# Extrapolation error in a steady-state interface tester

**Student:** My tester holds a gap pad between two aluminium bars, with six thermocouples in each bar. None of them sits on a pad face. How can I put an error bar on a temperature jump between two places I never measured?

**Lecturer:** By writing each face temperature as a weighted sum of temperatures you did measure. First the premises.

- Heat flows steadily along the bars and through the pad, and none leaves through the sides.
- The bars have equal cross-sections and the same uniform, temperature-independent conductivity. By Fourier's law the temperature is then linear in each bar, with gradients of equal size.
- The distance $x\ge 0$ is counted from the pad face into each bar. The hot bar has temperature $A+gx$ and the cold bar $B-gx$, with $g>0$.
- Each bar carries $N\ge 2$ thermometers at the same known distances $x_1,\dots,x_N$, which are not all equal.
- Every reading is the true temperature plus an error of mean zero and standard deviation $\sigma$. All $2N$ errors are uncorrelated.

The quantity we want is the jump $J=A-B$. It runs from metal face to metal face, so it includes the pad and its two contacts. For one bar, define

$$\bar x=\frac1N\sum_i x_i,\qquad u_i=x_i-\bar x,\qquad S_{xx}=\sum_i u_i^2 .$$

## Problem 1: The face temperature as a weighted sum

**Lecturer:** Fit a line $a+bx$ to the hot readings $H_i$ by least squares. Write the intercept as $\hat a=\sum_i w_iH_i$, find the weights, and show that $\sum_i w_i=1$ and $\sum_i w_ix_i=0$.

### Solution

**Lecturer:** Measure position from the centre of the thermometers. The line becomes $c+bu$ with $c=a+b\bar x$, and we minimise

$$Q=\sum_i (H_i-c-bu_i)^2 .$$

Because $\sum_i u_i=0$, the conditions $\partial Q/\partial c=0$ and $\partial Q/\partial b=0$ separate:

$$\hat c=\bar H,\qquad \hat b=\frac{\sum_i u_iH_i}{S_{xx}} .$$

$Q$ is a convex quadratic, so this is its minimum. The intercept is

$$\hat a=\bar H-\hat b\,\bar x=\sum_i w_iH_i,\qquad w_i=\frac1N-\frac{\bar x\,u_i}{S_{xx}} .$$

The first sum follows from $\sum_i u_i=0$. For the second, $\sum_i u_ix_i=\sum_i u_i(u_i+\bar x)=S_{xx}$, so $\sum_i w_ix_i=\bar x-\bar x=0$.

**Student:** What do those two sums buy me?

**Lecturer:** They make the estimate unbiased. The mean of $\hat a$ is $\sum_i w_i(A+gx_i)=A$, whatever the gradient is.

**Student:** Can a thermometer have a negative weight? That would mean a reading that is too high lowers my face temperature.

**Lecturer:** It can, when $\bar x>0$ and $u_i>S_{xx}/(N\bar x)$. An error upward at the far end tilts the line, and the tilt lowers the line at the face by more than the shift of the mean raises it.

## Problem 2: The error of one extrapolation

**Lecturer:** Find the standard error of $\hat a$.

### Solution

**Lecturer:** For uncorrelated errors of equal variance, the variance of a weighted sum is $\sigma^2\sum_i w_i^2$. Expand the square:

$$\sum_i w_i^2=\frac1N-\frac{2\bar x}{N S_{xx}}\sum_i u_i+\frac{\bar x^2}{S_{xx}^2}\sum_i u_i^2=\frac1N+\frac{\bar x^2}{S_{xx}} .$$

The middle term vanishes, which leaves

$$\mathrm{SE}(\hat a)=\sigma\sqrt{V},\qquad V=\frac1N+\frac{\bar x^2}{S_{xx}} .$$

**Student:** I averaged $N$ readings. Why don't I get $\sigma/\sqrt N$?

**Lecturer:** You do get it, at the centre $x=\bar x$, where the fitted temperature is $\bar H$. The face lies a distance $\bar x$ away. The slope has variance $\sigma^2\sum_i u_i^2/S_{xx}^2=\sigma^2/S_{xx}$, and the distance multiplies its error by $\bar x$. That is the second term of $V$.

**Student:** And the two errors add as squares because they are uncorrelated?

**Lecturer:** Yes. The covariance of $\bar H$ and $\hat b$ is $\sigma^2\sum_i u_i/(N S_{xx})=0$.

## Problem 3: The error of the jump

**Lecturer:** Fit the cold readings $C_i$ with their own line. Find the standard error of $\hat J=\hat a_{\mathrm h}-\hat a_{\mathrm c}$, the difference of the hot and cold intercepts.

### Solution

**Lecturer:** The distances are the same in both bars, so the weights are the same:

$$\hat J=\sum_i w_iH_i-\sum_i w_iC_i .$$

**Student:** There is a minus sign. Do the two variances subtract?

**Lecturer:** No. The minus sign is squared. The hot and cold errors are uncorrelated, so no cross term remains, and the variance is $\sigma^2V+\sigma^2V$. Therefore

$$\boxed{\;\mathrm{SE}(\hat J)=\sigma\sqrt{2\left[\frac1N+\frac{\bar x^2}{S_{xx}}\right]}\;}$$

Here $S_{xx}$ is the sum over one bar.

**Student:** My thermocouples share one reference junction. If it is off by $\delta$, all my readings are off together. Doesn't that break your premise?

**Lecturer:** It adds a correlated error, but this one drops out. A common offset $\delta$ changes each intercept by $\delta\sum_i w_i=\delta$, and the difference $\hat J$ stays as it was. The boxed formula then holds with $\sigma$ as the standard deviation of the remaining, uncorrelated part.

## Problem 4: Does a shared gradient help?

**Student:** You fitted two slopes, yet your premises say the gradients have equal size. I am throwing information away.

**Lecturer:** Test that. Fit all $2N$ readings together with $A+gx$ in the hot bar and $B-gx$ in the cold bar, with a single $g$. Find the new estimate of $J$ and its standard error.

### Solution

**Lecturer:** Minimise

$$\sum_i (H_i-A-gx_i)^2+\sum_i (C_i-B+gx_i)^2 .$$

The conditions for $A$ and $B$ give

$$\hat A=\bar H-\hat g\bar x,\qquad \hat B=\bar C+\hat g\bar x .$$

Insert these. The residuals become $(H_i-\bar H)-gu_i$ and $(C_i-\bar C)+gu_i$, and the condition for $g$ reads

$$\sum_i u_iH_i-\sum_i u_iC_i=2\hat g\,S_{xx}\quad\Rightarrow\quad \hat g=\tfrac12(\hat b_{\mathrm h}-\hat b_{\mathrm c}),$$

where $\hat b_{\mathrm h}$ and $\hat b_{\mathrm c}$ are the slopes of the separate fits. The jump is

$$\hat A-\hat B=\bar H-\bar C-2\hat g\bar x=(\bar H-\hat b_{\mathrm h}\bar x)-(\bar C-\hat b_{\mathrm c}\bar x)=\hat J .$$

It is the same estimate, reading by reading, so it has the same standard error.

**Student:** But the gradient itself must be better known now.

**Lecturer:** It is. The variance of $\hat g$ is $\sigma^2/(2S_{xx})$, half that of a single slope. The jump gains nothing, because the separate fits already use the slopes in the combination $\hat b_{\mathrm h}-\hat b_{\mathrm c}$, which is $2\hat g$.

## Problem 5: Where to drill the holes

**Lecturer:** Put the first thermometer at distance $d$ from the face and the others behind it at equal pitch $p$. Express $V$ through $N$ and $d/p$. Evaluate it for $d=p/2$ and in the limit $d/p\to0$.

### Solution

**Lecturer:** The distances are $x_i=d+(i-1)p$, so

$$\bar x=d+\frac{(N-1)p}{2},\qquad S_{xx}=\frac{p^2N(N^2-1)}{12} .$$

Inserting both gives

$$V=\frac1N+\frac{3}{N(N^2-1)}\left(\frac{2d}{p}+N-1\right)^2 .$$

For $d=p/2$ the bracket equals $N$, and

$$V=\frac{4N^2-1}{N(N^2-1)} .$$

For $d/p\to0$ the bracket tends to $N-1$, and

$$V\to\frac{4N-2}{N(N+1)} .$$

**Student:** Then I'll order bars twice as long and double every distance.

**Lecturer:** That leaves $V$ unchanged, because it depends on $d$ and $p$ through their ratio. Keep $d$ fixed and widen the pitch, or keep the pitch and bring the first hole closer. Either step lowers $d/p$ and with it $V$.

**Student:** How far down can I push it that way?

**Lecturer:** At fixed $N$, down towards the second limit. The bracket increases with $d/p$, so every equally spaced layout with $d>0$ lies above that value.

The standard error of the jump rises with $d/p$ on every curve, most steeply for the fewest thermometers. Plotted is $\mathrm{SE}(\hat J)/\sigma=\sqrt{2V}$ for equally spaced layouts with $N=3$, 6 and 12 thermometers per bar, and the vertical line marks $d=p/2$.

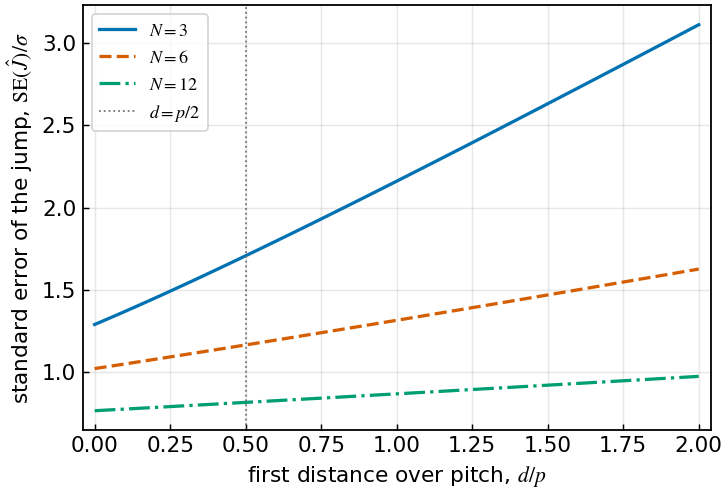

## Problem 6: The gap pad between aluminium bars

**Lecturer:** Now your tester. Take these readings, given as temperature rises above a common reference, and an assumed noise of $\sigma=$ 0.1 K per reading.

| Distance from pad face (mm) | Hot bar (K) | Cold bar (K) |
|---|---|---|
| 5.0 | 41.1 | 23.9 |
| 15.0 | 42.9 | 22.1 |
| 25.0 | 45.0 | 20.1 |
| 35.0 | 47.1 | 17.9 |
| 45.0 | 48.9 | 16.0 |
| 55.0 | 51.0 | 14.0 |

Find the jump across the pad and its standard error. Then find how many scans must be averaged to bring the standard error to 0.05 K or less, if the errors are uncorrelated from scan to scan.

### Solution

**Student:** The aluminium's conductivity isn't in the table. Don't I need it?

**Lecturer:** Not for the jump. The estimate contains temperatures and distances alone.

**Geometry.** The mean distance is $\bar x=$ 30 mm, and $S_{xx}=$ 1750 mm².

**Fits.** The hot line has slope 199 K/m and intercept 40.03 K. The cold line has slope −200 K/m and intercept 25.00 K.

**Student:** The slopes don't have exactly the same size. Is the no-loss premise in trouble?

**Lecturer:** Compare the mismatch with its noise. The sizes differ by 1.14 K/m, and the standard error of that difference is $\sigma\sqrt{2/S_{xx}}=$ 3.38 K/m. The mismatch is smaller than one standard error, so these readings give no evidence against equal gradients.

**Jump.** The difference of the intercepts is $\hat J=$ 15.03 K.

**Standard error.** The layout has $d=p/2$ and $N=6$, so $V=(4N^2-1)/[N(N^2-1)]=$ 0.681, and

$$\mathrm{SE}(\hat J)=\sigma\sqrt{2V} .$$

This gives 0.117 K. The result for the model noise is a jump of 15.03 K with a standard error of 0.12 K.

**Student:** With six thermocouples a side, I'd hoped for $\sigma\sqrt{2/N}$, which is 0.0577 K.

**Lecturer:** That is the error of the difference between the two bar means. The extrapolation term $\bar x^2/S_{xx}$ supplies 75.5 % of your variance. With six equally spaced thermometers per bar, lowering $d/p$ can bring the standard error towards 0.102 K, but not below it.

**Scans.** Averaging $m$ scans with uncorrelated errors divides the standard error by $\sqrt m$. The smallest whole number that meets the target is $m=$ 6.

**Student:** One last objection. I measured the hole distances before heating, and aluminium expands. Doesn't that shift my extrapolation?

**Lecturer:** Take a free bar that warms uniformly by 30 K after the distances were measured. The compiled linear expansion coefficient of aluminium is 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL), and we hold it constant. The farthest hole then moves away from the face by 0.0381 mm. Every distance grows by the same factor $s$, so the true temperatures are $A+gsx_i$ in terms of your old distances. Since $\sum_i w_ix_i=0$, the mean of the fitted intercept is still $A$. The factor $s$ goes into the slope, and the jump and its standard error stay as they are.